\section*{Where does the semiclassical Green's function at fixed energy come from?}

\textbf{Question.} For $H=\mathbf p^2/2m+V(\mathbf q)$ in $d$ dimensions I want to express $G(\mathbf q,\mathbf q',E)=\langle\mathbf q|(E+i0-H)^{-1}|\mathbf q'\rangle$ through classical paths. The Van Vleck propagator contains a $d\times d$ determinant. How does it turn into a transverse determinant divided by two speeds, and what happens to the phase index? Can the same formula be derived without the propagator? And in the Coulomb problem of hydrogen, where two Kepler arcs of one energy join the same points, what does each arc contribute?

\bigskip
\textbf{Answer.}

\subsection*{Conventions and result}

Paths run from $\mathbf q'$ to $\mathbf q$, primes mark the starting point, and $s=|\mathbf q-\mathbf q'|$. Subscripts $q,q',E,t$ denote partial derivatives. The action $S=\int\mathbf p\cdot d\mathbf q$ of a path with energy $E$ and travel time $t$ obeys $S_q=\mathbf p$, $S_{q'}=-\mathbf p'$ and $S_E=t$. The end velocities $\mathbf v,\mathbf v'$ have magnitudes $v,v'$. At each end we use Cartesian axes with the first axis along the velocity and the other $d-1$ axes, marked $\perp$, across it.

To leading order in $\hbar$, both derivations give
\begin{equation}\label{result}
G_{\rm sc}=\frac{1}{i\hbar\,(2\pi i\hbar)^{(d-1)/2}}\sum_{\rm paths}|D|^{1/2}\,e^{iS/\hbar-i\mu\pi/2},
\qquad
D=\frac{1}{vv'}\det\left(-\frac{\partial^2S}{\partial q_\perp\,\partial q'_\perp}\right).
\end{equation}
Here $i^\gamma=e^{i\pi\gamma/2}$, and for $d=1$ the empty determinant equals 1. A caustic is a point where $1/D$ vanishes as the endpoint moves along the path, turning points in $d=1$ included. The index $\mu$ counts, with multiplicity, the caustics passed after leaving the source.

\subsection*{Derivation 1: stationary phase in time}

The Green's function is the half-sided Fourier transform of the propagator $K$, for which we insert the Van Vleck form:
\begin{equation}\label{vv}
G=\frac{1}{i\hbar}\int_0^\infty dt\,e^{i(E+i0)t/\hbar}K,
\qquad
K_{\rm sc}=\sum_{\rm paths}\frac{|\det(-R_{qq'})|^{1/2}}{(2\pi i\hbar)^{d/2}}\,e^{iR/\hbar-i\nu\pi/2}.
\end{equation}
Here $R(\mathbf q,\mathbf q',t)$ is Hamilton's principal function. The index $\nu$ counts, with multiplicity, the zeros along the path of the fixed-time Jacobian $J=\det(\partial\mathbf q/\partial\mathbf p')=1/\det(-R_{qq'})$.

\textbf{The time integral.} The phase $R+Et$ is stationary where $-R_t=E$. Since $-R_t$ is the energy of the path, this selects the paths of energy $E$, and on them $R+Et=S$. Differentiating $R_t=-E$ and $t=S_E$ at fixed endpoints gives $R_{tt}=-1/S_{EE}$. The Fresnel integral about each stationary time is therefore
\begin{equation}
\int_{-\infty}^{\infty}d\tau\,e^{iR_{tt}\tau^2/2\hbar}=(2\pi i\hbar)^{1/2}|S_{EE}|^{1/2}e^{-i\sigma\pi/2},
\qquad
\sigma=\begin{cases}0,&S_{EE}<0,\\ 1,&S_{EE}>0.\end{cases}
\end{equation}
Each path thus acquires the prefactor of \eqref{result}, the amplitude $|S_{EE}\det(-R_{qq'})|^{1/2}$ and the index $\nu+\sigma$.

\textbf{The determinant.} The final momentum is $R_q=S_q$. Holding $t=S_E$ fixed while moving $\mathbf q'$ changes the energy at the rate $-S_{Eq'}/S_{EE}$, so
\begin{equation}
R_{qq'}=S_{qq'}-\frac{S_{qE}\,S_{Eq'}}{S_{EE}},
\end{equation}
with $S_{qE}$ a column and $S_{Eq'}$ a row. This is a Schur complement, whence
\begin{equation}\label{border}
-S_{EE}\det(-R_{qq'})=\det\begin{pmatrix}-S_{qq'}&-S_{qE}\\ -S_{Eq'}&-S_{EE}\end{pmatrix}.
\end{equation}
Now differentiate the Hamilton--Jacobi equations $H(\mathbf q,S_q)=E$ and $H(\mathbf q',-S_{q'})=E$ with respect to the opposite endpoint and to $E$:
\begin{equation}\label{null}
\mathbf v^{T}S_{qq'}=0,\qquad S_{qq'}\mathbf v'=0,\qquad \mathbf v^{T}S_{qE}=1,\qquad S_{Eq'}\mathbf v'=-1.
\end{equation}
In our axes these relations fix the first row and first column in \eqref{border}. Expanding along both removes the starred entries:
\begin{equation}\label{JD}
-\frac{S_{EE}}{J}=\det\begin{pmatrix}0&0&-1/v\\ 0&-S_{q_\perp q'_\perp}&*\\ 1/v'&*&*\end{pmatrix}=D.
\end{equation}
This is the amplitude in \eqref{result}.

\textbf{The index.} Just after the start $S\simeq s\sqrt{2m(E-V)}$, so $S_{EE}<0$ and $\nu=\sigma=0$. Differentiating $(\nabla S)^2/2m+V=E$ twice with respect to $E$ shows that along the path
\begin{equation}
\frac{dS_{EE}}{dt}=\mathbf v\cdot\nabla S_{EE}=-\frac{|\nabla S_E|^2}{m}<0.
\end{equation}
Hence $S_{EE}$ crosses its zeros downward, lowering $\sigma$ by one. At a pole, taken to be simple, it jumps from $-\infty$ to $+\infty$, raising $\sigma$ by one. By \eqref{JD}, $J=-S_{EE}/D$, so $\nu$ rises by the order of the zero of $1/D$, plus one at a zero of $S_{EE}$ and minus one at a pole. These extra steps cancel those of $\sigma$. Therefore $\nu+\sigma=\mu$, which completes \eqref{result}.

\subsection*{Derivation 2: flux conservation at fixed energy}

Start instead from $(E-H)G=\delta(\mathbf q-\mathbf q')$ with outgoing waves. Away from the source, try a sum of terms $Ae^{iS/\hbar}$, with $A$ and $S$ still unknown:
\begin{equation}\label{wkb}
e^{-iS/\hbar}(E-H)Ae^{iS/\hbar}=\left[E-V-\frac{(\nabla S)^2}{2m}\right]A+\frac{i\hbar}{2m}\left(2\nabla A\cdot\nabla S+A\nabla^2S\right)+\frac{\hbar^2}{2m}\nabla^2A.
\end{equation}
Order $\hbar^0$ is the Hamilton--Jacobi equation. Its characteristics are the classical paths of energy $E$, and the point source selects those leaving $\mathbf q'$, with $S=\int\mathbf p\cdot d\mathbf q$.

Order $\hbar^1$ is a linear transport equation with real coefficients. The phase of $A$ is therefore constant along a path between caustics, and $\nabla\cdot(|A|^2\nabla S)=0$. By Gauss's theorem, $|A|^2v\,d\Sigma$ is constant along a thin tube of paths with cross-section $d\Sigma$.

\textbf{The flux.} Near the source replace $V$ by $V(\mathbf q')$ and put $k=p'/\hbar$. The equation becomes the Helmholtz equation with a point source. Its outgoing solution is a Hankel function, whose form for $ks\gg1$ is
\begin{equation}\label{hankel}
G_0=\frac{m}{2i\hbar^2}\left(\frac{k}{2\pi s}\right)^{d/2-1}H^{(1)}_{d/2-1}(ks)
\;\simeq\;\frac{1}{i\hbar v'}\left(\frac{p'}{2\pi i\hbar s}\right)^{(d-1)/2}e^{iks}.
\end{equation}
A tube launched into the solid angle $d\Omega$ has $d\Sigma=s^{d-1}d\Omega$ there, and its initial transverse momenta fill $d^{d-1}p'_\perp=p'^{\,d-1}d\Omega$. Its conserved flux is thus
\begin{equation}
|A|^2v\,d\Sigma=\frac{d^{d-1}p'_\perp}{\hbar^2(2\pi\hbar)^{d-1}v'}.
\end{equation}
At the far end $d\Sigma=d^{d-1}q_\perp$. Using $\mathbf p'=-S_{q'}$,
\begin{equation}
|A|^2=\frac{1}{\hbar^2(2\pi\hbar)^{d-1}vv'}\left|\det\frac{\partial p'_\perp}{\partial q_\perp}\right|=\frac{|D|}{\hbar^2(2\pi\hbar)^{d-1}}.
\end{equation}
With the constant phase read from \eqref{hankel}, this is \eqref{result} up to the first caustic.

\textbf{The caustics.} At a simple caustic, neighbouring phase-space points of the family have $\delta\mathbf q=0$ but $\delta\mathbf p\ne0$ for just one direction of $\delta\mathbf p$. Take a coordinate $\xi$ along this direction. Its momentum $p_\xi$ and the remaining coordinates label the family regularly there, so we write the wave as
\begin{equation}\label{mixed}
\int dp_\xi\;b\,e^{i(\tilde S+p_\xi\xi)/\hbar},
\end{equation}
with $b$ and $\tilde S$ smooth functions of $p_\xi$ and the remaining coordinates. The phase is stationary at $\xi=-\partial\tilde S/\partial p_\xi$, and its second derivative is $-\partial\xi/\partial p_\xi$. On either side of the caustic the integral therefore carries the factor $\exp[-\tfrac{i\pi}{4}\,\mathrm{sgn}(\partial\xi/\partial p_\xi)]$.

Because $\delta\dot\xi=\delta p_\xi/m$, the derivative $\partial\xi/\partial p_\xi$ passes through zero from below. The factor changes from $e^{i\pi/4}$ to $e^{-i\pi/4}$, a loss of $\pi/2$. Where several directions collapse, take orthogonal coordinates $\xi$ spanning them, with one momentum integral for each in \eqref{mixed}. Then $\partial\xi/\partial p_\xi$ is a matrix that vanishes at the caustic, with time derivative $1/m$ times the unit matrix. Every eigenvalue passes through zero from below, so the loss is $\pi/2$ for each collapsing direction. Adding all branches that reach $\mathbf q$ gives \eqref{result} again.

\subsection*{Free particle}

There is one path, with $S=ps$, $D=(p/s)^{d-1}/v^2$ and $\mu=0$. Equation \eqref{result} gives
\begin{equation}
G_{\rm sc}=\frac{m}{i\hbar^2k}\,e^{iks}\quad(d=1),\qquad G_{\rm sc}=-\frac{m}{2\pi\hbar^2s}\,e^{iks}\quad(d=3).
\end{equation}
Since $H^{(1)}_{-1/2}(z)=iH^{(1)}_{1/2}(z)=\sqrt{2/\pi z}\,e^{iz}$, both equal $G_0$ at every $s>0$, so they are exact.

\subsection*{The two Kepler arcs}

Take $d=3$, $V=-\kappa/r$ with a fixed centre, and $E=-\kappa/2a<0$. Let the endpoints lie at radii $r,r'$, not collinear with the centre, and define
\begin{equation}
x=\tfrac12(r+r'+s)=a(1-\cos\alpha),\qquad y=\tfrac12(r+r'-s)=a(1-\cos\beta).
\end{equation}
The empty focus of a connecting ellipse lies $2a-r$ from $\mathbf q$ and $2a-r'$ from $\mathbf q'$. For $x<2a$ there are two such points in the orbital plane, hence two ellipses. Each has one arc sweeping an angle below $\pi$. With $L=\sqrt{m\kappa a}$, Lambert's theorem gives
\begin{equation}\label{lambert}
S=L(\alpha+\sin\alpha-\beta-\sin\beta),\qquad t=\frac{ma^2}{L}(\alpha-\sin\alpha-\beta+\sin\beta).
\end{equation}
Arc 1 has $0<\beta<\alpha=\alpha_1<\pi$. Arc 2 has the same $\beta$ and $\alpha=2\pi-\alpha_1$.

\textbf{Amplitudes.} At fixed energy $dS=P\,dx-Q\,dy$, with $P=(L/a)\cot(\alpha/2)$ and $Q=(L/a)\cot(\beta/2)$. Writing $\hat{\mathbf s}=(\mathbf q-\mathbf q')/s$,
\begin{equation}\label{hess}
-S_{qq'}=\frac{P+Q}{2s}\left(1-\hat{\mathbf s}\hat{\mathbf s}^T\right)-\frac{dP}{dx}\nabla x\,(\nabla'x)^T+\frac{dQ}{dy}\nabla y\,(\nabla'y)^T.
\end{equation}
The element normal to the orbital plane is $\lambda_0=(P+Q)/2s$. By \eqref{null}, the in-plane block has the form $\lambda\,\mathbf n\mathbf n'^T$, where $\mathbf n,\mathbf n'$ are unit normals to the velocities.

The gradients of $x$ and $y$ are half the sum and half the difference of two unit vectors, so they are orthogonal at each end. Multiplying \eqref{hess} by $\nabla y$ on the left and $\nabla'x$ on the right therefore removes its last two terms. Let $\mathbf N$ be the in-plane unit normal to $\hat{\mathbf s}$, oriented like $\mathbf n$ and $\mathbf n'$. Comparing $\mathbf p=P\nabla x-Q\nabla y$ with $\hat{\mathbf s}=\nabla x-\nabla y$ gives $\mathbf n\cdot\nabla y=(P/mv)\,\mathbf N\cdot\nabla y$. Likewise $\mathbf n'\cdot\nabla'x=(Q/mv')\,\mathbf N\cdot\nabla'x$. Thus $\lambda=\lambda_0m^2vv'/PQ$, and
\begin{equation}\label{DK}
D=\frac{\lambda\lambda_0}{vv'}=\frac{m^2(P+Q)^2}{4s^2PQ}.
\end{equation}

\textbf{Indices.} Since $m\dot x=P|\nabla x|^2$ and $m\dot y=-Q|\nabla y|^2$, $\alpha$ grows and $\beta$ falls along a path. In one revolution $1/D$ has a simple zero at $\alpha=\pi$ (the envelope $x=2a$), a simple zero at $\beta=0$ (the half-axis opposite the source), and a double zero on returning to $s=0$. Arc 1 therefore has $\mu=0$, and arc 2 has $\mu=1$.

The rest of each ellipse, run in the opposite sense, follows from $(\alpha,\beta)\to(2\pi-\alpha,-\beta)$. It has action $2\pi L-S$, the same $D$, and index 2 for the first ellipse or 1 for the second. Each further revolution adds $2\pi L$ to $S$ and 4 to $\mu$, leaving $D$ unchanged. With $\eta=L/\hbar$, the geometric series converges for $E+i0$ and gives
\begin{equation}\label{sum}
G_{\rm sc}=-\frac{|D_1|^{1/2}\sin(\pi\eta-S_1/\hbar)+|D_2|^{1/2}\cos(\pi\eta-S_2/\hbar)}{2\pi\hbar^2\sin\pi\eta},
\end{equation}
where 1 and 2 label the arcs. Its poles, at $\eta=n=1,2,\dots$, are the Bohr levels $E_n=-m\kappa^2/2\hbar^2n^2$.

\textbf{Numbers.} Put $\kappa=e^2/4\pi\varepsilon_0\varepsilon_r$. Hydrogen has $m=m_e$ and $\varepsilon_r=1$. For a model hydrogenic donor in a semiconductor, assume an isotropic mass $m=0.1\,m_e$ and $\varepsilon_r=12$. Choose $\eta=5.5$, so that $E=$ −0.312 meV and $a=$ 192 nm, and take $r'=$ 150 nm, $r=$ 200 nm and $s=$ 180 nm. Differentiating $t$ in \eqref{lambert} at fixed $x,y$ gives
\begin{equation}
S_{EE}=\frac{1}{|E|}\left[\frac{3t}{2}-\frac{ma}{L}\left(x\tan\frac{\alpha}{2}-y\tan\frac{\beta}{2}\right)\right].
\end{equation}
Together with \eqref{lambert} and \eqref{DK}, this yields for the model:

\begin{center}
\begin{tabular}{cccccc}
arc & $S/\hbar$ & $t$ (ps) & $S_{EE}$ (ps/meV) & $s|D|^{1/2}/m$ & $\mu$\\
\hline
1 & 5.92 & 5.13 & −9.14 & 1.14 & 0\\
2 & 8.74 & 29.5 & 184 & 0.537 & 1
\end{tabular}
\end{center}

The full sum \eqref{sum} is 1.40 times $-m/2\pi\hbar^2s$. The signs of $S_{EE}$ give $\sigma=0$ on arc 1 and $\sigma=1$ on arc 2, so $\nu=0$ on both. Arc 2 thus gets its phase $-\pi/2$ from the time integral in the first derivation, and from touching the envelope in the second.

How much does each ellipse contribute, and how close does their sum come to the quantum result? The plot shows the two terms of \eqref{sum} and their sum against $s$, at fixed $\eta=5.5$, $r'=$ 150 nm and $r=$ 200 nm, together with the exact Coulomb Green's function, evaluated from its known closed form in Whittaker functions. The two terms oscillate at different rates as the endpoints move apart, and neither alone reproduces the exact curve, but their sum follows it.

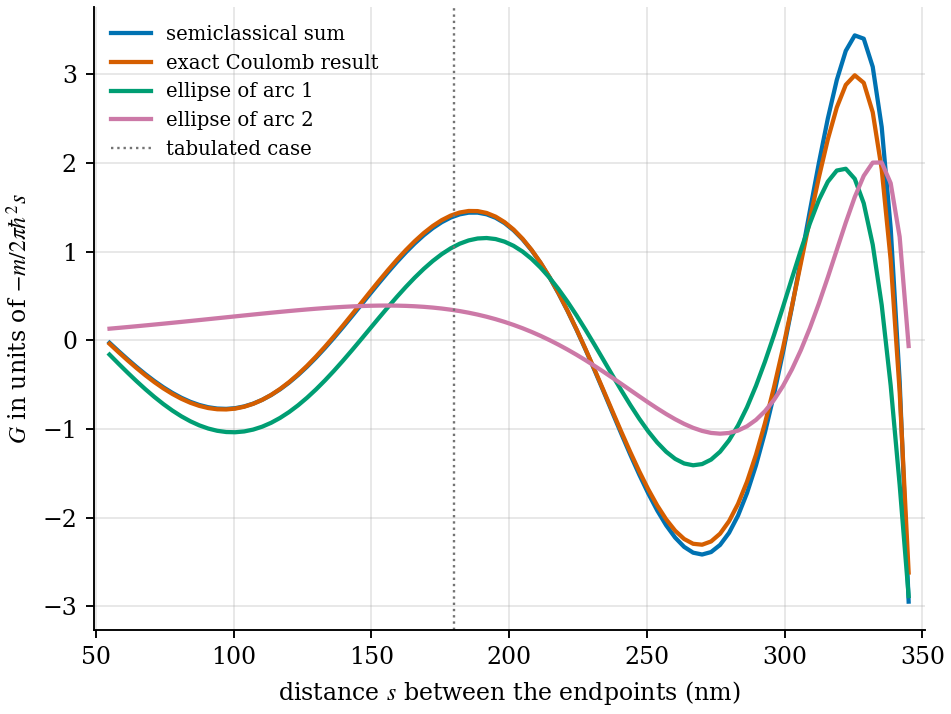

\subsection*{What each route assumes}

\textbf{Both routes} take $H=\mathbf p^2/2m+V$ with $V$ smooth along the paths, and keep the leading order in $\hbar$ path by path. The endpoints are distinct and classically allowed, with $v,v'>0$, and $\mathbf q$ is not on a caustic. In the Coulomb problem these premises are met by non-collinear endpoints with $x<2a$, whose ellipses avoid the singular centre.

\textbf{The first route} takes the Van Vleck form \eqref{vv} as given and inherits its normalisation and its index $\nu$. It exchanges the path sum with the time integral and keeps the stationary points alone, dropping the end $t=0$. Each stationary time must be isolated, with $S_{EE}$ finite and nonzero. The identification $\nu+\sigma=\mu$ uses simple poles of $S_{EE}$.

\textbf{The second route} assumes the form $Ae^{iS/\hbar}$, drops the last term of \eqref{wkb}, and imposes outgoing waves. Its normalisation needs a range of distances with $ks\gg1$ over which $V$ changes by much less than $p'^2/2m$; for a linear variation this means $\hbar m|\nabla V(\mathbf q')|\ll p'^3$. Its index needs the smooth representation \eqref{mixed} across each caustic. It places no condition on $S_{EE}$, so it also establishes \eqref{result} at endpoints with $S_{EE}=0$ and finite $D$, where $J=0$ and the Van Vleck amplitude diverges.